# Segall–Rudin linewidth law and its acoustic coefficient

## Statement

An exciton created at centre-of-mass wavevector $K=0$ in a parabolic 1s band of mass $M$ has, for $kT\gg 2Mv^2$, the full width at half maximum (FWHM)

$$\Gamma(T)=\Gamma_0+\gamma_{\rm ac}T+\frac{\Gamma_{\rm LO}}{e^{E_{\rm LO}/kT}-1}.$$

The linear term comes from absorption of longitudinal acoustic (LA) phonons of wavevector $q_0=2Mv/\hbar$ and energy $\varepsilon_0=2Mv^2$. Its coefficient is

$$\gamma_{\rm ac}^{\rm 3D}=\frac{2D^2M^2k}{\pi\hbar^3\rho v},\qquad
\gamma_{\rm ac}^{\rm 2D}=\frac{D^2Mk}{\hbar^2\rho_{\rm 2D}v^2}.$$

Here $k$ is the Boltzmann constant, $v$ the LA sound velocity, $\rho$ the mass per volume, $\rho_{\rm 2D}$ the mass per area, and $D=dE_g/d\Delta$ the change of the gap $E_g$ per unit dilation $\Delta=\nabla\cdot\mathbf u$. In 2D, $\mathbf u$ is the in-plane displacement and $\Delta$ the relative change of area.

## Premises

1. Electron and hole have isotropic, nondegenerate bands of masses $m_e$ and $m_h$, with $M=m_e+m_h$. The 1s exciton has energy $E_K=E_0+\hbar^2K^2/2M$, and $E_0$ is the lowest exciton energy.
2. The initial state is $K=0$, and the final exciton states are empty.
3. LA phonons obey $\omega_q=vq$ and couple through the deformation potential. Acoustic scattering is kept within the 1s band. In 2D both exciton and phonons are confined to the layer.
4. LO phonons have the single energy $E_{\rm LO}$.
5. Phonons are in thermal equilibrium, and one-phonon scattering is treated by Fermi's golden rule.
6. All other damping multiplies the optical polarisation by $e^{-\Gamma_0t/2\hbar}$, with $\Gamma_0$ independent of temperature. Energies, masses and coupling constants are also independent of temperature.
7. The exciton radius $a$ satisfies $q_0a\ll1$.

## Proof

### Step 1: from scattering rate to FWHM

Let $W$ be the total phonon scattering rate out of $K=0$. The population decays as $e^{-Wt}$, so the amplitude, and with it the polarisation, decays as $e^{-Wt/2}$. With premise 6 the total amplitude factor is $e^{-\Gamma t/2\hbar}$, where

$$\Gamma=\Gamma_0+\hbar W .$$

For a detuning $\hbar\delta$ from resonance the absorption line is proportional to

$$\mathrm{Re}\int_0^\infty e^{i\delta t-\Gamma t/2\hbar}\,dt=\frac{\Gamma/2\hbar}{\delta^2+(\Gamma/2\hbar)^2}.$$

This falls to half its peak at $\hbar\delta=\pm\Gamma/2$. Hence $\Gamma$ is the FWHM, and phonon scattering contributes $\hbar W$ to it.

### Step 2: the acoustic matrix element

In a crystal of volume $V$ the LA displacement is

$$\mathbf u(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\rho V\omega_q}}\;\frac{\mathbf q}{q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right).$$

The prefactor follows from the mode energy. With $n$ phonons in mode $\mathbf q$, the mean square displacement is $(2n+1)\hbar/2\rho V\omega_q$. Twice the mean kinetic energy is then $\rho V\omega_q^2\langle u^2\rangle=\hbar\omega_q(n+\tfrac12)$, as required for a harmonic oscillator.

A dilation shifts the conduction edge by $D_c\Delta$ and the valence edge by $D_v\Delta$. The energy of an electron–hole pair therefore changes by

$$H_{\rm ac}=D_c\,\nabla\cdot\mathbf u(\mathbf r_e)-D_v\,\nabla\cdot\mathbf u(\mathbf r_h).$$

With centre of mass $\mathbf R$ and relative coordinate $\mathbf r$, the positions are $\mathbf r_e=\mathbf R+(m_h/M)\mathbf r$ and $\mathbf r_h=\mathbf R-(m_e/M)\mathbf r$. The exciton state is $V^{-1/2}e^{i\mathbf K\cdot\mathbf R}\phi(\mathbf r)$. Integration over $\mathbf R$ enforces $\mathbf K=\mathbf q$ after absorption of a phonon $\mathbf q$. Integration over $\mathbf r$ gives the form factor

$$F(k')=\int|\phi(\mathbf r)|^2e^{i\mathbf k'\cdot\mathbf r}\,d\mathbf r ,$$

which is even in $\mathbf k'$ for a 1s state. The divergence supplies a factor $iq$, and $|\langle n-1|a_{\mathbf q}|n\rangle|^2=n$. The squared matrix element, averaged over the thermal distribution of $n$, is

$$|M_q|^2=\frac{\hbar q}{2\rho Vv}\,\bar n_q\left[D_cF\!\left(\frac{m_hq}{M}\right)-D_vF\!\left(\frac{m_eq}{M}\right)\right]^2,\qquad \bar n_q=\frac1{e^{\hbar vq/kT}-1}.$$

Normalisation of $\phi$ gives $F(0)=1$. By premise 7 both form factors are replaced by 1, and the bracket becomes $D_c-D_v=D$:

$$|M_q|^2=\frac{D^2\hbar q}{2\rho Vv}\,\bar n_q .$$

In 2D, $\rho V$ is replaced by $\rho_{\rm 2D}A$, where $A$ is the area.

### Step 3: energy conservation

Absorption requires $f(q)=\hbar^2q^2/2M-\hbar vq=0$, with roots $q=0$ and $q_0=2Mv/\hbar$. At the second root

$$f'(q_0)=\frac{\hbar^2q_0}{M}-\hbar v=\hbar v,$$

so that near $q_0$ one has $\delta(f(q))=\delta(q-q_0)/\hbar v$.

The root $q=0$ contributes nothing. In $d$ dimensions the weight before the delta function is proportional to $q^{d-1}\,q\,\bar n_q$. Since $\bar n_q\to kT/\hbar vq$ as $q\to0$, this weight vanishes as $q^{d-1}$ for $d=2,3$, while $f'(0)=-\hbar v$ is finite.

Emission requires $\hbar^2q^2/2M+\hbar vq=0$, whose sole nonnegative root is $q=0$. Its weight, proportional to $q^d(\bar n_q+1)$, vanishes as well. Acoustic scattering from $K=0$ is therefore pure absorption.

### Step 4: the rate in three dimensions

The golden rule and $\sum_{\mathbf q}\to (V/2\pi^2)\int q^2dq$ give

$$\hbar W_{\rm ac}=2\pi\,\frac{V}{2\pi^2}\int_0^\infty q^2\,\frac{D^2\hbar q}{2\rho Vv}\,\bar n_q\,\delta(f(q))\,dq
=\frac{D^2q_0^3}{2\pi\rho v^2}\,\bar n_{q_0}.$$

Inserting $q_0=2Mv/\hbar$,

$$\hbar W_{\rm ac}=\frac{4D^2M^3v}{\pi\hbar^3\rho}\,\bar n_{q_0}.$$

### Step 5: the rate in two dimensions

Now $\sum_{\mathbf q}\to(A/2\pi)\int q\,dq$, so

$$\hbar W_{\rm ac}=2\pi\,\frac{A}{2\pi}\int_0^\infty q\,\frac{D^2\hbar q}{2\rho_{\rm 2D}Av}\,\bar n_q\,\delta(f(q))\,dq
=\frac{D^2q_0^2}{2\rho_{\rm 2D}v^2}\,\bar n_{q_0}
=\frac{2D^2M^2}{\hbar^2\rho_{\rm 2D}}\,\bar n_{q_0}.$$

### Step 6: the linear law

The absorbed phonon has energy $\hbar vq_0=2Mv^2=\varepsilon_0$. Put $x=\varepsilon_0/kT$. The identity

$$\bar n_{q_0}=\frac1{e^x-1}=\frac12\coth\frac x2-\frac12$$

and the inequality $\tanh y<y$ for $y>0$ give $\bar n_{q_0}>1/x-1/2$. The inequality $e^x-1>x$ gives $\bar n_{q_0}<1/x$. Thus

$$1-\frac x2<x\,\bar n_{q_0}<1 .$$

Replacing $\bar n_{q_0}$ by $1/x=kT/2Mv^2$ therefore overestimates the acoustic width by less than the fraction $x/2$ of the linear result. With this replacement Step 4 becomes

$$\hbar W_{\rm ac}=\frac{4D^2M^3v}{\pi\hbar^3\rho}\,\frac{kT}{2Mv^2}=\frac{2D^2M^2k}{\pi\hbar^3\rho v}\,T,$$

and Step 5 becomes

$$\hbar W_{\rm ac}=\frac{2D^2M^2}{\hbar^2\rho_{\rm 2D}}\,\frac{kT}{2Mv^2}=\frac{D^2Mk}{\hbar^2\rho_{\rm 2D}v^2}\,T .$$

These are the two stated coefficients.

### Step 7: the LO term

Write the LO coupling as $\sum_{\mathbf q}(B_{\mathbf q}b_{\mathbf q}+B_{\mathbf q}^\dagger b_{\mathbf q}^\dagger)$, where $b_{\mathbf q}$ removes a phonon and $B_{\mathbf q}$ acts on the exciton. Emission from the lowest exciton state $i$ would need a final state at $E_i-E_{\rm LO}$, and premise 1 excludes one. Absorption leads to states $f$, bound or unbound, at $E_i+E_{\rm LO}$. Every mode has the same energy, hence the same thermal occupation, which factors out:

$$\hbar W_{\rm LO}=\frac{\Gamma_{\rm LO}}{e^{E_{\rm LO}/kT}-1},\qquad
\Gamma_{\rm LO}=2\pi\sum_{\mathbf q,f}|\langle f|B_{\mathbf q}|i\rangle|^2\,\delta(E_f-E_i-E_{\rm LO}).$$

By premise 6, $\Gamma_{\rm LO}$ is independent of temperature. Acoustic and LO absorption lead to different phonon final states, so their rates add: $W=W_{\rm ac}+W_{\rm LO}$. Step 1 then yields the stated law. $\blacksquare$

## Corollary: crossover temperature

The ratio of the LO to the acoustic term is

$$\frac{\hbar W_{\rm LO}}{\gamma_{\rm ac}T}=\frac{\Gamma_{\rm LO}k}{\gamma_{\rm ac}E_{\rm LO}}\,\frac{y}{e^y-1},\qquad y=\frac{E_{\rm LO}}{kT}.$$

Since $(e^y-1)/y=1+y/2+y^2/6+\dots$ increases with $y$, the ratio rises with temperature, from 0 towards $\Gamma_{\rm LO}k/\gamma_{\rm ac}E_{\rm LO}$. If this limit exceeds 1, the two terms are equal at one temperature $T_\times$. The acoustic term is the larger below it and the LO term above it.

## Numerical illustration: a bulk CdTe model

The compiled LO wavenumber of CdTe, 168 cm⁻¹ at 300 K (Rakita 2019), corresponds to 20.8 meV. The rounded value $E_{\rm LO}=$ 21 meV is used at all temperatures.

The remaining parameters are assumed: $m_e=$ 0.1 and $m_h=$ 0.6 free-electron masses, $|D|=$ 4 eV, $\rho=$ 6 g/cm³, $v=$ 3000 m/s, $\Gamma_0=$ 1 meV and $\Gamma_{\rm LO}=$ 20 meV. The widths below are therefore those of the model.

The absorbed LA phonon has $q_0=$ 0.0363 nm⁻¹ and $\varepsilon_0=$ 0.0716 meV. At the lowest temperature of the table, 20 K, the bound of Step 6 is $x/2=$ 0.0208.

Premise 7 is checked with a hydrogenic 1s state, $\phi=e^{-r/a}/\sqrt{\pi a^3}$, for which

$$F(k')=\frac{4}{a^3k'}\int_0^\infty r\,e^{-2r/a}\sin(k'r)\,dr=\left[1+\left(\frac{k'a}{2}\right)^2\right]^{-2}.$$

With the compiled static dielectric constant 10.2 (300 K, Rakita 2019) and the assumed masses, the hydrogenic radius is $a=$ 6.30 nm. The form factors at $q_0$ are 0.981 for the electron and 0.999 for the hole; the derivation sets both to 1.

The three-dimensional formula gives

$\gamma_{\rm ac}=$ 4.34 × 10⁻⁴ meV/K.

| $T$ (K) | $\gamma_{\rm ac}T$ (meV) | LO term (meV) | $\Gamma(T)$ (meV) |
|---|---|---|---|
| 20 | 0.00868 | 1.02 × 10⁻⁴ | 1.01 |
| 80 | 0.0347 | 0.998 | 2.03 |
| 300 | 0.130 | 16.0 | 17.1 |

The two phonon terms are equal at $T_\times=$ 33.8 K. Acoustic absorption is the larger phonon contribution in the first row, and LO absorption is the larger in the other two.

The plot below shows the two phonon terms and the full width $\Gamma(T)$ of this model on logarithmic axes, with $\Gamma_0=$ 1 meV, $\Gamma_{\rm LO}=$ 20 meV, $E_{\rm LO}=$ 21 meV and the above $\gamma_{\rm ac}$ held fixed. The steep LO curve crosses the acoustic line at $T_\times$, where each term is only 0.0146 meV and $\Gamma(T)$ still lies close to $\Gamma_0$. The visible broadening at higher temperatures follows the LO term.

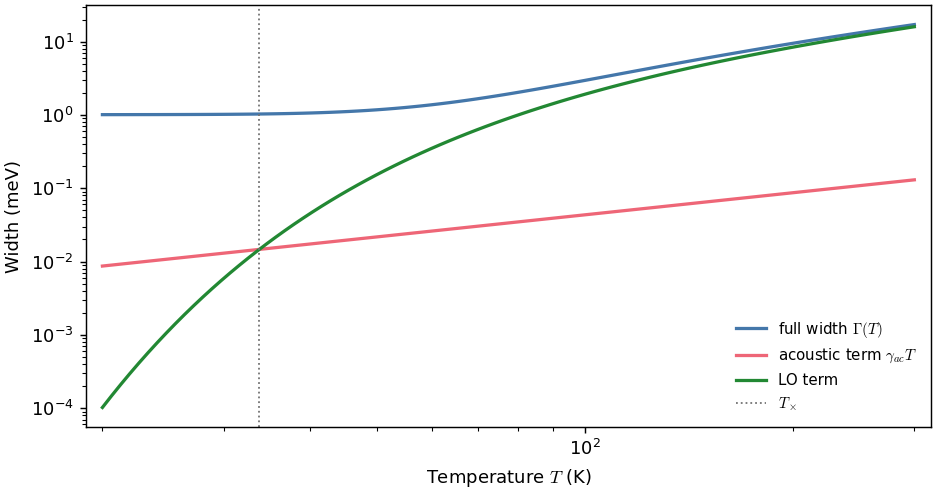

